Static structure factor of the electron gas in the random-phase approximation

Premises and conventions

N electrons of mass m fill a volume V at density n = N/V and are neutralised by a rigid, uniform positive background. The treatment is nonrelativistic, at zero temperature and in the limit of large N at fixed n. The ground state |0⟩ is taken to be nondegenerate, homogeneous, isotropic, symmetric under inversion and without spin polarisation.

The symbol e² stands for the squared elementary charge divided by 4πε₀. The interaction is then e²/r, its Fourier transform is v_q = 4πe²/q², and the Bohr radius is a₀ = ħ²/(me²). The letters k, q and r denote vectors in scalar products and as labels of states, and lengths elsewhere. The abbreviations are

kF = (3π²n)^(1/3),  vF = ħkF/m,  ωp = √(4πne²/m),  ω_q = ħq²/(2m),  z = q/(2kF),

so that ω_q = z q vF. The density parameter rs is defined by 4π(rs a₀)³/3 = 1/n.

With the density operator ρ_q = Σ_j exp(−iq·r_j), the static structure factor for q ≠ 0 is the mean square density fluctuation per electron, S(q) = ⟨0|ρ_q ρ_q†|0⟩/N. The pair distribution function, averaged over spins and normalised to 1 at large separation, follows from it by Fourier transformation:

g(r) = 1 − (1/(2π²n)) ∫₀^∞ q² [1 − S(q)] (sin qr)/(qr) dq.  (1)

The density response at imaginary frequency, χ(q,iξ) with ξ > 0, is defined as follows: a weak potential energy φ exp(iq·r + ξt), acting since t = −∞, induces the density χφ exp(iq·r + ξt). The functions χ₀ and S₀ belong to the gas without interaction. In the random-phase approximation (RPA) the electrons respond like free ones to the sum of the applied potential and the Hartree potential of the induced density.

Statement

Under these premises the RPA structure factor is

S(q) = −(ħ/(πn)) ∫₀^∞ χ₀(q,iξ)/[1 − v_q χ₀(q,iξ)] dξ.  (2)

It lies below S₀(q) at every q > 0. At fixed density its limiting forms are

S(q) → ħq²/(2mωp) for q → 0,  (3)

1 − S(q) → 8kF³/(3πa₀q⁴) = 8πn/(a₀q⁴) for q → ∞.  (4)

The tail (4) gives the RPA pair distribution the slope

g′(0) = 1/a₀,  (5)

whereas the Schrödinger equation requires the cusp condition g′(0) = g(0)/a₀. The RPA violates this condition at every density. Problems 1 to 7 prove these statements, and Problem 8 applies them to a model of aluminium.

Problem 1. The structure factor from the response

Show that, with or without interaction, S(q) is an integral of χ(q,iξ) over ξ.

Solution. Let |ν⟩ be the excited states, ħω_ν > 0 their excitation energies, and M_ν = |⟨ν|ρ_q†|0⟩|² their weights. Inversion symmetry makes the spectra at q and −q equal. First-order time-dependent perturbation theory gives a resonant term with the factor 1/(ω_ν − iξ) and an antiresonant term with 1/(ω_ν + iξ), which add up to

χ(q,iξ) = −(2/(ħV)) Σ_ν M_ν ω_ν/(ω_ν² + ξ²).  (6)

All terms have the same sign, so the sum may be integrated term by term. For any ω > 0,

∫₀^∞ ω/(ω² + ξ²) dξ = π/2,

and the excitation frequencies drop out. Homogeneity gives ⟨0|ρ_q†|0⟩ = 0, so completeness of the states gives Σ_ν M_ν = NS(q). Hence

S(q) = −(ħ/(πn)) ∫₀^∞ χ(q,iξ) dξ.  (7)

Problem 2. The free gas

Write χ₀ as an average over the excitation frequencies of the free gas. Find the mean square of these frequencies, a lower limit for them, and S₀(q).

Solution. The operator ρ_q† moves one electron from k to k + q without changing its spin. The move is allowed if k lies inside the Fermi sphere and k + q outside. It has weight 1 and frequency

ω_k = ω_q + ħk·q/m = q vF (z + s),

where s is the component of k along q divided by kF. Slicing the sphere perpendicular to q shows that s is distributed over the occupied states with the density (3/4)(1 − s²) on −1 ≤ s ≤ 1. Its odd moments vanish, and its mean square is 1/5.

Let Σ′ run over the allowed moves of both spins. The blocked moves, with k and k + q both inside the sphere, are mapped onto one another by k → −k − q, which reverses the sign of ω_k. For an odd function of ω_k they cancel, and Σ′ may be replaced by the sum over all occupied states. In particular,

Σ′ ω_k = Nω_q,  Σ′ ω_k³ = Nω_q [ω_q² + (3/5)q²vF²].

The first relation is the f-sum rule. It shows that the positive numbers ω_k/(Nω_q), taken over the allowed moves, add up to 1 and so define an average, written ⟨…⟩. Equation (6) becomes

χ₀(q,iξ) = −(2nω_q/ħ) A(ξ),  A(ξ) = ⟨1/(ω² + ξ²)⟩.  (8)

The second relation gives the mean square frequency,

Ω² ≡ ⟨ω²⟩ = ω_q² + (3/5)q²vF².  (9)

Since allowed frequencies are positive and s ≥ −1, none lies below ω₋ = max(0, ω_q − q vF).

The free structure factor is the number of allowed moves divided by N. For z ≤ 1 the blocked states fill the overlap of two Fermi spheres whose centres are q apart. The overlap consists of two equal caps and makes up the fraction

2 ∫_z^1 (3/4)(1 − s²) ds = 1 − 3z/2 + z³/2

of one sphere. For z ≥ 1 the spheres do not overlap. Therefore

S₀(q) = 3q/(4kF) − q³/(16kF³) for q ≤ 2kF,  S₀(q) = 1 for q ≥ 2kF.  (10)

Problem 3. The RPA integral

Derive (2) and reduce it to a dimensionless integral with an integrand in closed form.

Solution. An induced density of amplitude δn produces the Hartree potential energy v_q δn. The RPA premise reads δn = χ₀(φ + v_q δn), so that

χ = χ₀/(1 − v_q χ₀).

Inserting this response in (7) defines the RPA structure factor and gives (2). From here on S denotes this function. Because v_q · 2nω_q/ħ = ωp², equation (8) turns (2) into

S(q) = (2ω_q/π) ∫₀^∞ A/(1 + ωp²A) dξ.  (11)

As A is positive, the denominator exceeds 1 and has no zero on the path of integration.

To evaluate A, put u = ξ/(q vF). The summand ω_k/(ω_k² + ξ²) is odd in ω_k, so the sum again extends over all occupied states:

A = 3f/(q vF)²,  f = (1/(4z)) ∫₋₁¹ (1 − s²)(z + s)/[(z + s)² + u²] ds.

With y = z + s, polynomial division brings the integrand to the form

2z − y + [(1 − z² + u²)y − 2zu²]/(y² + u²).

Integration from y = z − 1 to y = z + 1 gives the Lindhard function at imaginary frequency,

f(z,u) = 1/2 + [(1 − z² + u²)/(8z)] ln{[(1 + z)² + u²]/[(1 − z)² + u²]} − (u/2){arctan[(1 + z)/u] + arctan[(1 − z)/u]}.  (12)

The coupling term is ωp²A = λf/z², with λ = 1/(πkF a₀). Equation (11) becomes

S(q) = (6z/π) ∫₀^∞ f/(1 + λf/z²) du.  (13)

The density enters through the single number λ, which is proportional to rs because kF a₀ = (9π/4)^(1/3)/rs.

Problem 4. Long wavelengths

Enclose S between two elementary functions and prove (3).

Solution. The quantity 1/(ω² + ξ²) is a convex, decreasing function of ω². Jensen's inequality bounds its average from below, and ω ≥ ω₋ bounds it from above:

1/(Ω² + ξ²) ≤ A(ξ) ≤ 1/(ω₋² + ξ²).  (14)

The integrand A/(1 + ωp²A) of (11) increases with A, so these bounds carry over to S. For A = 1/(W² + ξ²) with a constant W, the integrand is 1/(W² + ωp² + ξ²), and its integral is π/[2√(W² + ωp²)]. Taking W = Ω and W = ω₋ gives, for every q > 0,

ω_q/√(Ω² + ωp²) ≤ S(q) ≤ ω_q/√(ω₋² + ωp²).  (15)

For q ≤ 2kF the frequency ω₋ is zero, and (15) reads

1/√(1 + Ω²/ωp²) ≤ S(q) ωp/ω_q ≤ 1.

By (9), Ω vanishes as q → 0, while ωp stays fixed. Both sides then equal 1 in the limit, which proves (3). The form (3) is moreover an upper bound, and S falls short of it by a fraction of at most Ω²/(2ωp²).

The same bounds identify the excitation behind (3). At fixed ξ and q → 0, both sides of (14) tend to 1/ξ², so that

χ(q,iξ) → −(2nω_q/ħ)/(ωp² + ξ²).

By comparison with (6), this is the response of a single excitation, the plasmon, with frequency ωp and weight Nω_q/ωp. Weight times frequency equals Nω_q, the whole f-sum. The ratio of (3) to the free linear term 3q/(4kF) is 2q vF/(3ωp), which vanishes in proportion to q.

Problem 5. Short wavelengths

Show that S < S₀, and prove (4).

Solution. Equations (7) and (8) give S₀ = (2ω_q/π) ∫₀^∞ A dξ. Subtracting (11) leaves

S₀ − S = (2ω_q/π) ∫₀^∞ ωp²A²/(1 + ωp²A) dξ.

The integrand is positive, so S < S₀. It also increases with A, so (14) applies again. For A = 1/(W² + ξ²) with W > 0, the right side is the difference of two integrals of the kind found in Problem 4:

D(W) = ω_q [1/W − 1/R] = ω_q ωp²/[WR(W + R)],  R = √(W² + ωp²).

Hence

D(Ω) ≤ S₀ − S ≤ D(ω₋),  (16)

where the left inequality holds for every q > 0 and the right one for q > 2kF. In the latter range S₀ = 1.

As q → ∞, the ratios Ω/ω_q = √(1 + 3/(5z²)) and ω₋/ω_q = 1 − 1/z tend to 1, and ωp/ω_q tends to zero. Both bounds therefore approach ωp²/(2ω_q²) in ratio, and

1 − S → ωp²/(2ω_q²) = (4πne²/m) · 2m²/(ħ²q⁴) = 8πn/(a₀q⁴).

With n = kF³/(3π²) the coefficient is 8kF³/(3πa₀), which proves (4).

Problem 6. The slope of the pair distribution

Show that a bounded structure factor with the tail 1 − S → C/q⁴ gives g′(0) = C/(8πn), the derivative being taken from r > 0. Deduce (5).

Solution. The tail makes (1) converge at r = 0. Subtracting that value gives

g(r) − g(0) = (1/(2π²n)) ∫₀^∞ q² [1 − S(q)] [1 − (sin qr)/(qr)] dq.

Define F(q) = q⁴[1 − S(q)] and substitute t = qr:

[g(r) − g(0)]/r = (1/(2π²n)) ∫₀^∞ F(t/r) (t − sin t)/t³ dt.

The function F is bounded, since it is bounded on finite intervals and tends to C. The factor (t − sin t)/t³ is positive and integrable. By dominated convergence, F(t/r) may be replaced by C in the limit r → 0. Two integrations by parts reduce the remaining integral to Dirichlet's:

∫₀^∞ (t − sin t)/t³ dt = (1/2) ∫₀^∞ (1 − cos t)/t² dt = (1/2) ∫₀^∞ (sin t)/t dt = π/4.

Thus g′(0) = C/(8πn). The RPA structure factor lies between 0 and 1 and has C = 8πn/a₀, so its slope is 1/a₀, independent of density.

Problem 7. Comparison with the cusp condition

Derive the slope required by the Schrödinger equation, and show that the RPA misses it at every density.

Solution. Let two electrons approach to a separation r, with their centre of mass and all other coordinates fixed. Take the wave function in the local form of Kato's cusp theorem,

Ψ = Ψ₀ + Ψ₁r + L + terms of higher order,

where L is linear in the Cartesian components of the separation. The reduced mass is m/2, so the relative motion is governed by −(ħ²/m)∇² + e²/r. Since ∇²r = 2/r, the terms in 1/r of the Schrödinger equation cancel if

−2ħ²Ψ₁/m + e²Ψ₀ = 0, that is, Ψ₁ = Ψ₀/(2a₀).

The term L averages to zero over directions, and the average of |Ψ|² is |Ψ₀|²(1 + r/a₀) to first order in r. This includes parallel spins, for which Ψ₀ = 0. Summing over spins and integrating over the other coordinates gives g′(0) = g(0)/a₀.

The RPA slope (5) would meet this condition if the RPA value of g(0) were 1. In (1) the measure is q² dq/(2π²n) = 12z² dz, so by (10) the free gas has the contact value

1 − 12 ∫₀¹ z² (1 − 3z/2 + z³/2) dz = 1/2.

The RPA contact value is then 1/2 − 12 ∫₀^∞ z²(S₀ − S) dz. The left inequality of (16), written in terms of z and λ, gives

g(0) ≤ 1/2 − 12 ∫₀^∞ z³ [1/√(z² + 3/5) − 1/√(z² + 3/5 + λ/(3z²))] dz.  (17)

The integrand is positive, so g(0) < 1/2 for every λ > 0. The RPA slope 1/a₀ therefore exceeds g(0)/a₀ by more than 1/(2a₀) at every density.

Problem 8. A model of aluminium

Model an aluminium line as the electron gas with the assumed density parameter rs = 2.07; all results are those of this model.

(a) Find the density, the Fermi wave number, the plasmon energy and λ.
(b) Compare the RPA slope at contact with the cusp condition.
(c) Find S at q = 0.3 kF, and compare it with the limit (3) and with the free value 3q/(4kF).

Solution. (a) The definitions give

n = 1.82 × 10²³ cm⁻³,  kF = 17.5 nm⁻¹,  ħωp = 15.8 eV,  λ = 0.343.

(b) By (5) the slope is g′(0) = 18.9 nm⁻¹. Numerical integration of (17) gives g(0) ≤ −0.277. With this contact value the cusp condition would demand a negative slope, opposite in sign to the RPA slope. A pair distribution formed from |Ψ|² cannot be negative, so the RPA g(r) at this density belongs to no wave function.

(c) Here z = 0.150 and q = 5.26 nm⁻¹. The energies that enter the bounds are ħω_q = 1.05 eV and, by (9), ħΩ = 5.54 eV. Since q < 2kF, the frequency ω₋ is zero, and (15) gives

0.0628 ≤ S ≤ 0.0665.

The upper end is the plasmon form (3).

For the value itself, integrate (13) numerically with the function (12) up to u = 20. Beyond that point replace A by 1/(Ω² + ξ²), with which it agrees through order ξ⁻⁴ by (8) and (9). Doubling the point of changeover alters S by less than one part in a million. The result is

S(0.3 kF) = 0.0632.

It lies between the bounds, and the plasmon form (3) exceeds it by 5.2 percent.

The free linear value is 3q/(4kF) = 0.225, and the cubic term of (10) lowers it to S₀ = 0.223. The ratio of the RPA result to the linear value is 0.281, compared with 2q vF/(3ωp) = 0.296 from the long-wavelength limit. In the model, the Coulomb repulsion treated in the RPA thus reduces the mean square density fluctuation at q = 0.3 kF to less than a third of that of the free gas.

The suppression grows towards long wavelengths, where the RPA structure factor follows the plasmon form (3), proportional to q², while S₀ falls only in proportion to q. The figure shows these three functions and the lower bound in (15) against q/kF on logarithmic axes, at the fixed density rs = 2.07. With increasing q the RPA curve bends away from the plasmon form, stays above the lower bound and approaches from below the free value, which equals 1 beyond q = 2kF.

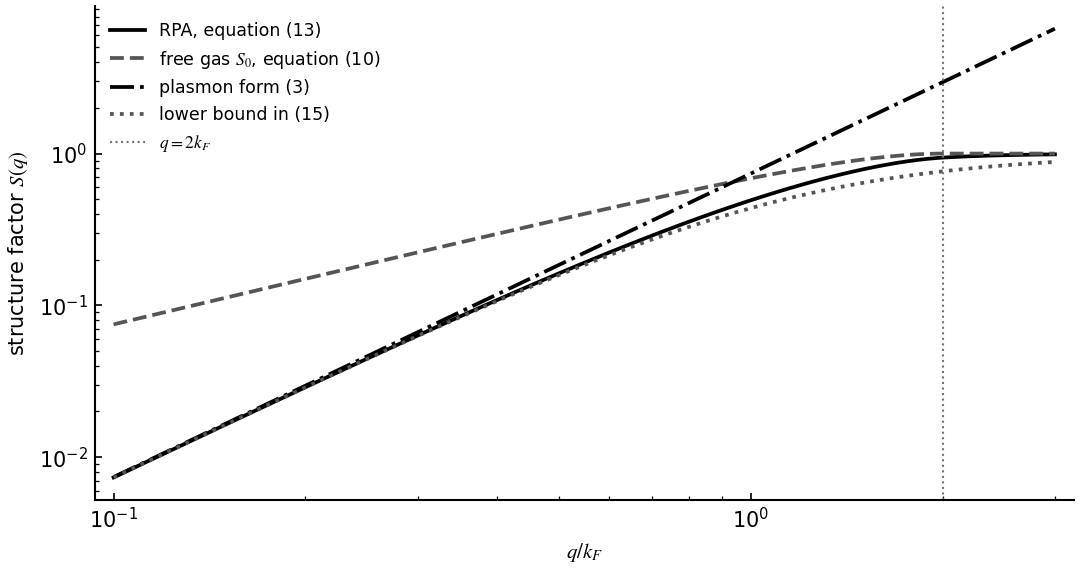

